\section*{Pairing of wet fins: the assumption of a rigid base}

A regular array of fins with liquid in every gap carries no net lateral load, yet above a threshold height neighbouring fins lean together in pairs. We first derive this threshold for fins clamped in a rigid base. We then let the base deform, find the first correction, and evaluate it for silicon fins in a model isopropanol rinse.

\subsection*{The clamped array}

Take identical fins of height $H$, width $w$ and pitch $p$, with gaps $d=p-w$. The coordinate $x$ runs across the fins, $y$ along them, and $z$ upward from their roots. The strain along $y$ is zero, and forces, moments and energies are per unit length along $y$. Each fin is a slender, linearly elastic plate with small slopes and bending stiffness $D=E'w^3/12$, where $E'$ is the plane-strain modulus.

Liquid of surface tension $\gamma$ fills every gap to the tips and meets the walls at a fixed angle $\theta<\pi/2$. We take the suction in each gap (ambient pressure minus liquid pressure) to be uniform and fixed by its own tip opening, through the Young--Laplace law for parallel walls. If $u_n$ is the tip displacement of fin $n$ along $+x$, the suction to its right is
\begin{equation}
P_n=\frac{2\gamma\cos\theta}{d+u_{n+1}-u_n}.
\end{equation}
The load on the fin is taken to be the difference in suction across it. To first order in the displacements,
\begin{equation}
q_n=P_n-P_{n-1}=\frac{2\gamma\cos\theta}{d^2}\,(2u_n-u_{n+1}-u_{n-1}).
\end{equation}
For upright fins the suctions cancel. A pattern $u_n=\delta\cos nQ$ gives $q_n=8\gamma\cos\theta\,\sin^2(Q/2)\,u_n/d^2$. The load per displacement is largest for the alternating mode, $Q=\pi$, which we follow from here on. For fin $n=0$,
\begin{equation}\label{eq:load}
q=\frac{8\gamma\cos\theta}{d^2}\,\delta .
\end{equation}

Under this uniform load the deflection obeys $Du''=q(H-z)^2/2$, and the root carries the moment $M=qH^2/2$. Integrating twice with $u(0)=0$ and root slope $u'(0)=\varphi$ gives
\begin{equation}\label{eq:tip}
u(H)=\frac{qH^4}{8D}+\varphi H .
\end{equation}
The rigid base enters here, as the condition $\varphi=0$. Define the gain $G=u(H)/\delta$, the deflection that a lean sustains through its own load, divided by that lean. The lean grows when $G>1$. With $\varphi=0$, Eqs.~\eqref{eq:load} and \eqref{eq:tip} give $G=(H/H_0)^4$, so the fins pair when
\begin{equation}\label{eq:H0}
H^4>H_0^4=\frac{E'w^3d^2}{12\gamma\cos\theta}.
\end{equation}

\subsection*{Letting the root turn}

Now let the fins stand on an elastic half-space of the same crystal, with flat trench floors. The root turns in proportion to its moment, and we write
\begin{equation}\label{eq:ell}
\varphi=\frac{\ell M}{D},
\end{equation}
which defines a length $\ell$. At fixed $w/p$ and fixed ratios of the elastic constants, dimensional analysis gives $\varphi\sim M/(E'w^2)$. Hence $\ell$ is of order $w$, and root rotation adds a fraction of order $w/H$ to the tip deflection.

The same argument orders the other effects. Rotation of the root by the shear force $qH$, sliding of the root under the moment, and shear strain in the fin each move the tip by an amount of order $qH^2/(E'w)$, a fraction of order $(w/H)^2$. Sliding under the shear force and the liquid pressure on the trench floors move it by amounts of order $qH/E'$, a fraction of order $(w/H)^3$. To first order in $w/H$ we therefore keep Eq.~\eqref{eq:ell} and drop these terms.

Inserting Eq.~\eqref{eq:ell} in Eq.~\eqref{eq:tip} gives
\begin{equation}\label{eq:gain}
G=\left(\frac{H}{H_0}\right)^4\left(1+\frac{4\ell}{H}\right).
\end{equation}
Since $H^4+4\ell H^3=(H+\ell)^4$ to first order in $\ell$, the fin behaves as a clamped fin taller by $\ell$. The threshold $G=1$ moves to
\begin{equation}\label{eq:Hc}
H_c=H_0-\ell .
\end{equation}
It remains to find $\ell$ from the elastic energy of the substrate.

\subsection*{Response of the substrate}

Take a cubic crystal with a (001) surface and fins running along [110]. Rotating the stiffness tensor to these axes gives the plane-strain compliances $b_{ij}$, with index 1 for $x$ and 3 for $z$:
\begin{equation}
\begin{pmatrix}b_{11}&b_{13}\\ b_{13}&b_{33}\end{pmatrix}
=\begin{pmatrix}\tfrac12(C_{11}+C_{12})+C_{44}&C_{12}\\ C_{12}&C_{11}\end{pmatrix}^{-1},
\qquad b_{55}=\frac{1}{C_{44}} .
\end{equation}
The bending stress in a fin acts along $z$ with $\sigma_{xx}=0$, so $E'=1/b_{33}$.

Apply a normal surface stress $\sigma_k\sin kx$, with tension positive and no shear. The stresses in $z<0$ follow from the Airy function $\chi=-(\sigma_k/k^2)f(z)\sin kx$ as $\sigma_{zz}=\partial_x^2\chi$, $\sigma_{xx}=\partial_z^2\chi$ and $\sigma_{xz}=-\partial_x\partial_z\chi$. For $f\propto e^{ksz}$, strain compatibility requires
\begin{equation}\label{eq:roots}
b_{11}s^4-(2b_{13}+b_{55})s^2+b_{33}=0 .
\end{equation}
The two roots $s_1,s_2$ with positive real part give fields that decay with depth. The surface conditions $f(0)=1$ and $f'(0)=0$ select
\begin{equation}
f(z)=\frac{s_2e^{ks_1z}-s_1e^{ks_2z}}{s_2-s_1}.
\end{equation}

The vertical surface displacement $v_k\sin kx$ is the depth integral of the strain $b_{33}\sigma_{zz}+b_{13}\sigma_{xx}$. The second term integrates to zero because $f'(0)=0$, and the first follows from $\int_{-\infty}^0f\,dz=(s_1+s_2)/(ks_1s_2)$. Taking the sum and product of the roots from Eq.~\eqref{eq:roots}, we obtain
\begin{equation}\label{eq:v}
v_k=\frac{2\eta\,\sigma_k}{E'k},\qquad
\eta=\frac{s_1+s_2}{2s_1s_2}
=\left[\frac{2b_{13}+b_{55}}{4b_{33}}+\frac12\sqrt{\frac{b_{11}}{b_{33}}}\,\right]^{1/2}.
\end{equation}
The factor $\eta$ carries the anisotropy and equals 1 for an isotropic solid.

\subsection*{The length $\ell$}

We take each root to pass on its moment through the linear stress of beam theory, $\sigma_{zz}=-12Mx/w^3$ for $|x|<w/2$, with the sign reversed from each fin to the next. This pattern is odd in $x$ and changes sign over one pitch, so it is a sine series with $k_m=m\pi/p$ and odd $m$. Its coefficients are
\begin{equation}
\sigma_m=\frac{2}{p}\int_{-w/2}^{w/2}\sigma_{zz}\sin k_mx\,dx
=-\frac{12M}{pw}\,j_1\!\left(\frac{m\pi w}{2p}\right),
\end{equation}
where $j_1(a)=\sin a/a^2-\cos a/a$.

The substrate energy per fin is the work done by this stress, $U=(p/4)\sum_m\sigma_mv_m$, with $v_m$ from Eq.~\eqref{eq:v}. It also equals $M\varphi/2=\ell M^2/(2D)$. Equating the two gives
\begin{equation}\label{eq:result}
\ell=\frac{12}{\pi}\,\eta\,S\,w,\qquad
S=\sum_{m\ \mathrm{odd}}\frac1m\,j_1^2\!\left(\frac{m\pi w}{2p}\right).
\end{equation}
For $w/p\to0$ the sum tends to $\tfrac12\int_0^\infty j_1^2(a)\,da/a=1/8$, so an isolated fin has $\ell=3\eta w/(2\pi)$.

The choice of a linear root stress errs in a known direction. For a fin under a pure moment, this stress and its continuation into the substrate satisfy equilibrium and leave the free faces unloaded. By the theorem of minimum complementary energy, such a field stores at least as much energy as the true one. Its energy within the fin is the beam value, so Eq.~\eqref{eq:result} is an upper bound on the $\ell$ of the full plane-strain problem.

\subsection*{Size of the correction for silicon fins}

For silicon we use the compiled values $C_{11}=165.64$~GPa, $C_{12}=63.94$~GPa and $C_{44}=79.51$~GPa (Oses 2018). They give $E'=145$~GPa and $\eta=0.867$. The pitch is 30~nm and the assumed fin width is 8~nm. The isopropanol rinse is represented by a model liquid with assumed values $\gamma=0.02$~N/m and $\theta=0$, so the heights below are those of this model.

Equation~\eqref{eq:H0} gives $H_0=110.5$~nm, and the expansion parameter is $w/H_0=0.072$. The sum is $S=0.127$, so the neighbouring fins raise $\ell$ by 1.3\% over its isolated value. The result is $\ell=3.36$~nm and $H_c=107.2$~nm. The table adds two further assumed widths at the same pitch.

\begin{center}
\begin{tabular}{ccccc}
\hline
$w$ (nm) & $H_0$ (nm) & $\ell$ (nm) & $H_c$ (nm) & $\ell/H_0$ (\%)\\
\hline
6 & 93.0 & 2.5 & 90.5 & 2.7\\
8 & 110.5 & 3.4 & 107.2 & 3.0\\
10 & 124.6 & 4.2 & 120.4 & 3.4\\
\hline
\end{tabular}
\end{center}

Because $\ell$ contains neither $\gamma$ nor $\theta$, a change of rinse liquid moves $H_0$ but leaves the first-order loss of height unchanged. By Eq.~\eqref{eq:gain}, the fractional correction to the gain at $H=H_0$ is $4\ell/H_0$, four times the fractional loss of threshold height. For the 8~nm fin, the elastic root lowers the threshold height by 3.0\% and raises the gain at $H=H_0$ by 12\%. Model fins with heights between $H_c$ and $H_0$ thus pass the clamped criterion and still pair.

The fin height $H$ is varied in the plot, which shows the gain on a rigid and on an elastic base for $w=8$~nm and $p=30$~nm in the model rinse. The rigid-base curve reaches $G=1$ at $H_0=110.5$~nm, while the elastic-base curve of Eq.~\eqref{eq:gain} lies above it and crosses close to the first-order threshold $H_c=107.2$~nm. Between the two crossings a lean grows only if the root can turn.

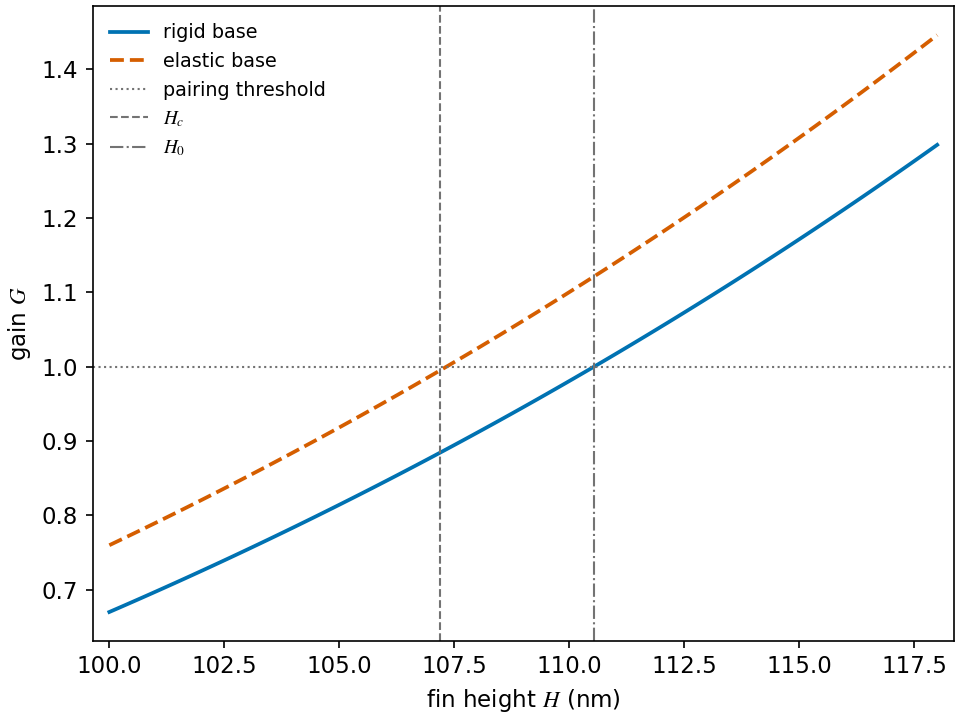

